Gold thickness limit for avoiding embrittled solder joints

A gold film that dissolves during reflow becomes part of the solder joint. If a film of thickness t on a total pad area A dissolves wholly in gold-free solder of volume V and density ρ_s, keeping the gold mass fraction of the joint below an assumed threshold w requires

    t < t_max = w ρ_s V / [(1 − w) ρ_Au A],    (1)

where ρ_Au is the density of the film. The limit follows from conservation of mass under the premises below.

1. Premises and conventions

Reflow means melting the solder and letting it solidify again. A flash is a thin gold film on a pad. The joint is the body made of the solder and the gold dissolved in it; the pillar and the pad metal beneath the gold are not counted as part of it.

P1 (gold). The film is pure gold of uniform density ρ_Au and uniform thickness t. Its area A is the sum of all gold-coated areas that the solder wets. If both sides of the joint carry gold, both enter A.

P2 (solder). Before any gold dissolves, the solder has volume V and uniform density ρ_s, and it contains no gold. For a tin–silver (SnAg) solder, ρ_s is the density of the alloy, silver included.

P3 (whole dissolution). All the gold on the area A enters the solder during reflow.

P4 (closed joint). No other matter enters the joint, and none leaves it. In particular, no solder runs off the pads or is lost to a reaction layer on the pad metal.

P5 (uniform composition). The gold is spread evenly through the joint. In the solid, local composition means an average over a region that holds many grains.

P6 (criterion). The joint counts as embrittled when its gold mass fraction c reaches or exceeds w, and as acceptable when c < w. The threshold is an assumed parameter of the model, with 0 < w < 1.

A mass fraction is the mass of a constituent divided by the mass of the whole joint, gold included. In formulas it is a pure number and not a percentage. Each density is taken at the same temperature as the dimensions it multiplies. The quantities A, V, ρ_s and ρ_Au are positive, and t is positive or zero.

2. Mass balance

By P1 the film has volume A t, so its mass is

    m_Au = ρ_Au A t.    (2)

By P2 the mass of the solder is

    m_s = ρ_s V.    (3)

By P3 the whole of m_Au joins the solder, and by P4 nothing else is added or removed. Conservation of mass gives the mass of the joint as

    m = m_Au + m_s.    (4)

The solder brought no gold of its own, so the gold mass in the joint is m_Au. Dividing by m gives the gold mass fraction:

    c = m_Au/(m_Au + m_s) = ρ_Au A t / (ρ_Au A t + ρ_s V).    (5)

By P5 this is the fraction in every part of the joint, so it is the number that P6 compares with w.

Equation (4) adds masses. It needs no premise about the volume of the mixture, and a change of volume on melting, mixing or freezing leaves (5) as it stands. Thermal expansion leaves it unchanged as well: if heating stretches every length of a body by a factor s, the volume is multiplied by s³ and the density is divided by s³, so their product stays the same. The thickness, area, volume and densities can therefore all be taken at room temperature, whatever the temperature of the reflow.

3. Solving for the thickness

Inserting (5) into the criterion c < w gives

    m_Au/(m_Au + m_s) < w.

The denominator is positive, so multiplying by it keeps the direction of the inequality:

    m_Au < w m_Au + w m_s.

The gold mass stands on both sides because the gold is part of the total mass. Subtracting w m_Au from both sides collects it on the left:

    (1 − w) m_Au < w m_s.

Since w < 1, the factor 1 − w is positive, and dividing by it gives

    m_Au < [w/(1 − w)] m_s.    (6)

Each unit mass of solder can thus take up less than w/(1 − w) units of gold. Substituting (2) and (3),

    ρ_Au A t < [w/(1 − w)] ρ_s V,

and dividing by the positive product ρ_Au A gives

    t < w ρ_s V / [(1 − w) ρ_Au A],

which is (1). Every step can be reversed, so under P1 to P6 the inequality t < t_max is both necessary and sufficient for an acceptable joint.

The way c approaches the threshold follows from differentiating (5):

    dc/dt = ρ_Au A ρ_s V / (ρ_Au A t + ρ_s V)² > 0.    (7)

The fraction is zero at t = 0, rises steadily, and tends to 1 as t grows without bound. It therefore passes through w once, at t = t_max. Write x = t/t_max for the film thickness in units of the limit. By (1), (2) and (3) the ratio m_Au/m_s equals x w/(1 − w), and (5) becomes

    c = w x / (1 − w + w x).    (8)

Leaving the factor 1 − w out of (1) gives the thickness w ρ_s V/(ρ_Au A), which corresponds to x = 1 − w. By (8) the gold fraction at that thickness is w/(1 + w), which is below w. The shortened formula is thus a sufficient condition, and it understates t_max by the fraction w.

4. Effective solder height and unequal pads

The geometry enters (1) through the ratio V/A, which is a length. Define the effective solder height H and a pure number K by

    H = V/A,    K = w ρ_s / [(1 − w) ρ_Au].    (9)

H is the height the solder would have if it were spread as a flat layer over the whole gold-coated area. The limit then reads

    t < t_max = K H.    (10)

Two joints with the same materials, threshold and H have the same limit, whatever their shapes. For a prescribed film, (10) can be read as a demand on the solder:

    H > H_min = t/K.    (11)

To allow for pads with different films, replace the single thickness in P1 by a thickness t_i on each area A_i. The gold mass is then ρ_Au Σ t_i A_i. Inequality (6) was derived from the masses and still holds, so

    Σ t_i A_i < K V.    (12)

The product K V is the volume of gold that the joint may not reach, and all pads draw on it together. Dividing (12) by A = Σ A_i shows that (1) holds with t read as the area-weighted mean thickness. For two pads, solving (12) for the second thickness gives

    t_2 < (K V − t_1 A_1)/A_2.    (13)

If t_1 A_1 ≥ K V, the first film has used up the allowance, and the joint fails the criterion even with no gold on the second pad.

5. The threshold as a limit on a brittle phase

A threshold on the gold fraction can be derived from a threshold on the amount of a brittle phase. For this section, assume that on solidification all the gold is bound in one compound AuSnₙ, with n tin atoms per gold atom, and that this compound is the brittle constituent of the model joint. Let M_Au and M_Sn be the masses of the two atoms. The gold mass fraction within the compound is

    c_p = M_Au/(M_Au + n M_Sn).    (14)

The joint contains m_Au/M_Au gold atoms, and each makes one formula unit of mass M_Au + n M_Sn. The compound therefore has mass m_Au/c_p. Dividing by m gives its mass fraction in the joint:

    f = c/c_p.    (15)

Because c_p < 1, the fraction of compound exceeds the fraction of gold by the factor 1/c_p.

Equation (15) presupposes enough tin. The compound takes a tin mass m_Au (1 − c_p)/c_p. Let y be the fraction of the original solder mass that is tin available for this reaction. The supply suffices when m_Au (1 − c_p)/c_p ≤ y m_s. From (5), m_Au/m_s = c/(1 − c), so the condition is c (1 − c_p) ≤ y c_p (1 − c), or

    c ≤ c_Sn = y c_p / (1 − c_p + y c_p).    (16)

Now let the compound have density ρ_p and the rest of the joint density ρ_r, both taken as constants. Per unit mass of joint, the two parts occupy the volumes f/ρ_p and (1 − f)/ρ_r. The volume fraction of the compound is the first divided by their sum:

    φ = f ρ_r / [f ρ_r + (1 − f) ρ_p].    (17)

Its derivative is dφ/df = ρ_p ρ_r/[f ρ_r + (1 − f) ρ_p]², which is positive. Hence φ rises with f, and by (15) it rises with c. Within the range (16), a requirement φ < φ_c on the volume of brittle phase is then equivalent to a requirement c < w. Solving (17) for f at φ = φ_c and multiplying by c_p gives the threshold:

    w = c_p φ_c ρ_p / [φ_c ρ_p + (1 − φ_c) ρ_r].    (18)

Provided this w does not exceed c_Sn, a criterion stated as a volume fraction of compound leads to the same limit (1).

6. Geometry of a microbump cap

Model the solder cap on a pillar as a segment of a sphere, with a flat circular base of radius a and an apex at height h above the base. These dimensions describe the solder before any gold is added. Let R be the radius of the sphere and ζ the depth below the apex. A plane at depth ζ lies at a distance |R − ζ| from the centre, so by Pythagoras' theorem it cuts the sphere in a circle of radius r with

    r² = R² − (R − ζ)² = 2Rζ − ζ².

At the base, ζ = h and r = a. This gives a² = 2Rh − h², which fixes the radius of the sphere:

    R = (a² + h²)/(2h).    (19)

The volume is the sum of discs of area π r² and thickness dζ, for ζ from 0 to h:

    V = ∫ π (2Rζ − ζ²) dζ = π (R h² − h³/3).

Inserting (19) turns the bracket into h (a² + h²)/2 − h³/3, so

    V = π h (3a² + h²)/6.    (20)

Dividing by the area of the base gives the mean height of the cap:

    h_m = V/(π a²) = h/2 + h³/(6a²).    (21)

Suppose the solder wets k gold-coated pads, each of radius a. Here k = 1 describes a flash under the cap, and k = 2 adds an equal flash on the landing pad to which the cap is joined. Then A = k π a² and H = h_m/k, and (10) becomes

    t_max = (K/k) [h/2 + h³/(6a²)].    (22)

By P4 the solder keeps its mass when the cap is pressed onto the landing pad, so (22) holds whatever shape the finished joint takes.

For a cap no taller than a hemisphere, h ≤ a, equation (21) puts the ratio h_m/h = 1/2 + h²/(6a²) above 1/2 and at most 2/3. Treating such a cap as a cylinder of height h would therefore overstate both its volume and the gold limit, by a factor between 3/2 and 2.

The cap height needed for a prescribed film follows from (11). Since dV/dh = π (a² + h²)/2 is positive, there is one height h_min at which h_m = k H_min, and taller caps are acceptable. By (21) this height solves the cubic

    h³ + 3a² h = 6a² k H_min.

Substitute h = 2a sinh u. The left side becomes 2a³ (4 sinh³u + 3 sinh u), which is 2a³ sinh 3u by the triple-angle identity. Thus sinh 3u = 3k H_min/a, and

    h_min = 2a sinh[(1/3) arsinh(3k H_min/a)].    (23)

7. Scaling and sensitivity

Multiply every dimension of the solder and the pads by a factor λ, keeping the materials and the threshold fixed. The volume is multiplied by λ³ and the area by λ², so H and t_max are multiplied by λ. A joint of half the size has half the gold limit. If the film keeps its thickness while the joint shrinks, x = t/t_max grows as 1/λ, and by (8) the gold fraction rises. A joint that starts at x < 1 reaches the threshold when λ has fallen to that starting value of x.

The response to small changes follows from logarithmic derivatives. By (1), t_max is proportional to ρ_s and V and inversely proportional to ρ_Au and A. For the threshold, differentiating ln w − ln(1 − w) and multiplying by w gives

    ∂ ln t_max/∂ ln w = 1/(1 − w).    (24)

For the cap height at fixed base radius, (20) gives

    ∂ ln t_max/∂ ln h = (h/V) dV/dh = 1 + 2h²/(3a² + h²).    (25)

This exponent lies between 1 and 3, so a small relative loss of cap height causes a larger relative loss in the gold limit.

8. Changing the premises

Solder that already holds gold, and solder lost to the pads. In place of P2, let the solder of mass m_s start with a gold fraction c_0. In place of P4, let a gold-free mass m_L leave the joint for a reaction layer on the pad metal, with m_L < (1 − c_0) m_s. The joint then holds the gold mass m_Au + c_0 m_s in a total mass m_Au + m_s − m_L, and the criterion reads

    m_Au + c_0 m_s < w (m_Au + m_s − m_L).

Collecting m_Au on the left as in section 3 gives (1 − w) m_Au < (w − c_0) m_s − w m_L, and so

    t < [(w − c_0) ρ_s V − w m_L] / [(1 − w) ρ_Au A].    (26)

Both changes lower the limit, and (26) reduces to (1) for c_0 = 0 and m_L = 0. If the numerator is zero or negative, no film thickness meets the criterion.

Equation (26) also covers two reflows in succession. Let the first dissolve a gold mass m_1 in gold-free solder of mass m_s, with no loss. The second then starts from the mass m_s + m_1 and the fraction c_0 = m_1/(m_s + m_1). The numerator of (26) becomes w (m_s + m_1) − m_1 = w m_s − (1 − w) m_1, and dividing by (1 − w) ρ_Au A_2 reproduces (13). The allowance is the same whether two films dissolve together or one after the other.

Uneven composition. Without P5, equation (5) gives the mass-weighted mean of the local gold fraction. A mean cannot exceed the largest of the values averaged. If t ≥ t_max, some part of the joint therefore has a local fraction of at least w, however the gold is distributed. Condition (1) remains necessary for keeping every part below w, and P5 is the premise that makes it sufficient. If the gold mixes evenly with a share θ of the solder and does not reach the rest, m_s is replaced by θ m_s in (6), and the limit for that region is θ t_max.

9. Numerical illustration: a gold flash under a SnAg cap

Take a model microbump with a SnAg cap of height h = 10 µm and a gold flash of thickness t = 50 nm under it. The cap is then joined to a landing pad of the same diameter carrying the same flash. Premises P1 to P6 apply. The following are assumed parameters, and the results belong to this model:

    diameter of the cap base and of each pad: 2a = 25 µm
    density of the gold film: ρ_Au = 19 g/cm³
    density of the solder: ρ_s = 7.4 g/cm³
    threshold mass fraction: w = 0.03
    tin atoms per gold atom in the compound: n = 4
    available tin fraction of the solder: y = 0.9

The atomic masses are given as M_Au = 196.97 amu and M_Sn = 118.71 amu.

Geometry. One pad has the area π a² = 491 µm². By (20) the cap has the volume V = 2980 µm³, and by (21) its mean height is h_m = 6.07 µm. The solder mass is m_s = 2.20 × 10⁻⁸ g, and each flash has the mass 4.66 × 10⁻¹⁰ g.

Threshold. Equation (9) gives K = 0.0120, so each micrometre of effective solder height allows 12.0 nm of gold. By (14) the compound has c_p = 29.3 % gold by mass, and by (15) the threshold corresponds to a compound mass fraction of 10.2 %. The tin supply (16) suffices up to c_Sn = 27.2 %, which is above the threshold and above both gold fractions found below.

Flash under the cap. With k = 1, equation (22) gives

    t_max = 73.1 nm.

The flash is thinner than this. When it has dissolved, (5) gives c = 2.07 % and (15) gives f = 7.07 %, so the reflowed cap meets the criterion. By (25), the relative change of the limit is 1.35 times a small relative change of the cap height.

Cap joined to the landing pad. With k = 2 the gold-coated area doubles while the solder mass stays the same, and

    t_max = 36.5 nm.

The flash now exceeds the limit. The joint has c = 4.06 % and f = 13.8 %, and it counts as embrittled. Treating the cap as a cylinder of height h would have given a limit of 60.2 nm and would have passed this joint wrongly.

The finished joint can be brought below the threshold through either the gold or the solder. With the cap and the flash under it unchanged, (13) requires the flash on the landing pad to be thinner than 23.1 nm. With both flashes kept at 50 nm, (11) requires an effective solder height above 4.15 µm, which by (23) means a cap taller than 12.5 µm.

The plot below shows the limit (22) against the cap height for one and for two gold-coated pads, with 2a = 25 µm and K = 0.0120 held fixed, together with the cylinder estimate for two pads. A joint is acceptable where its curve lies above the flash thickness of 50 nm: at h = 10 µm this holds for one pad, while the curve for two pads, half as high, crosses that line only at h_min = 12.5 µm. The cylinder estimate lies above the two-pad limit over the whole range shown, so it passes some caps that are too low.

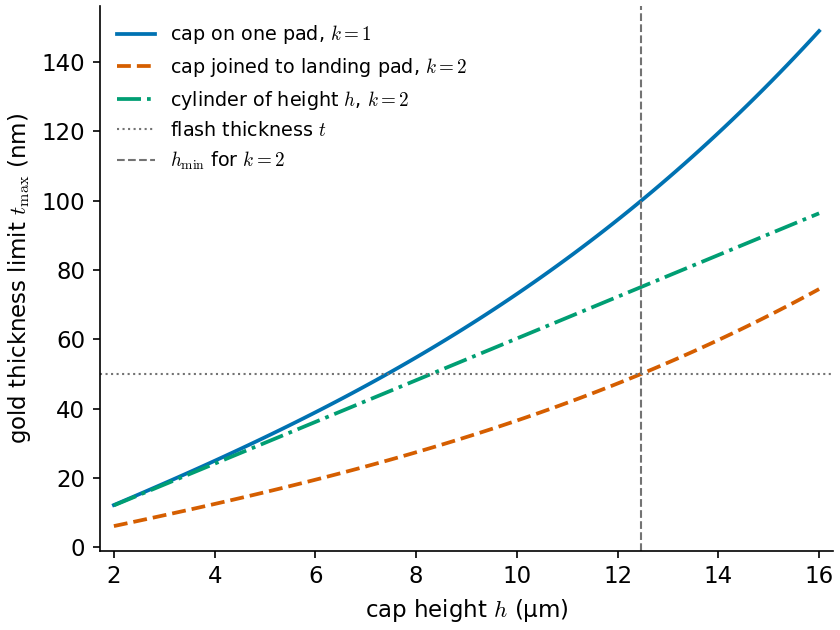

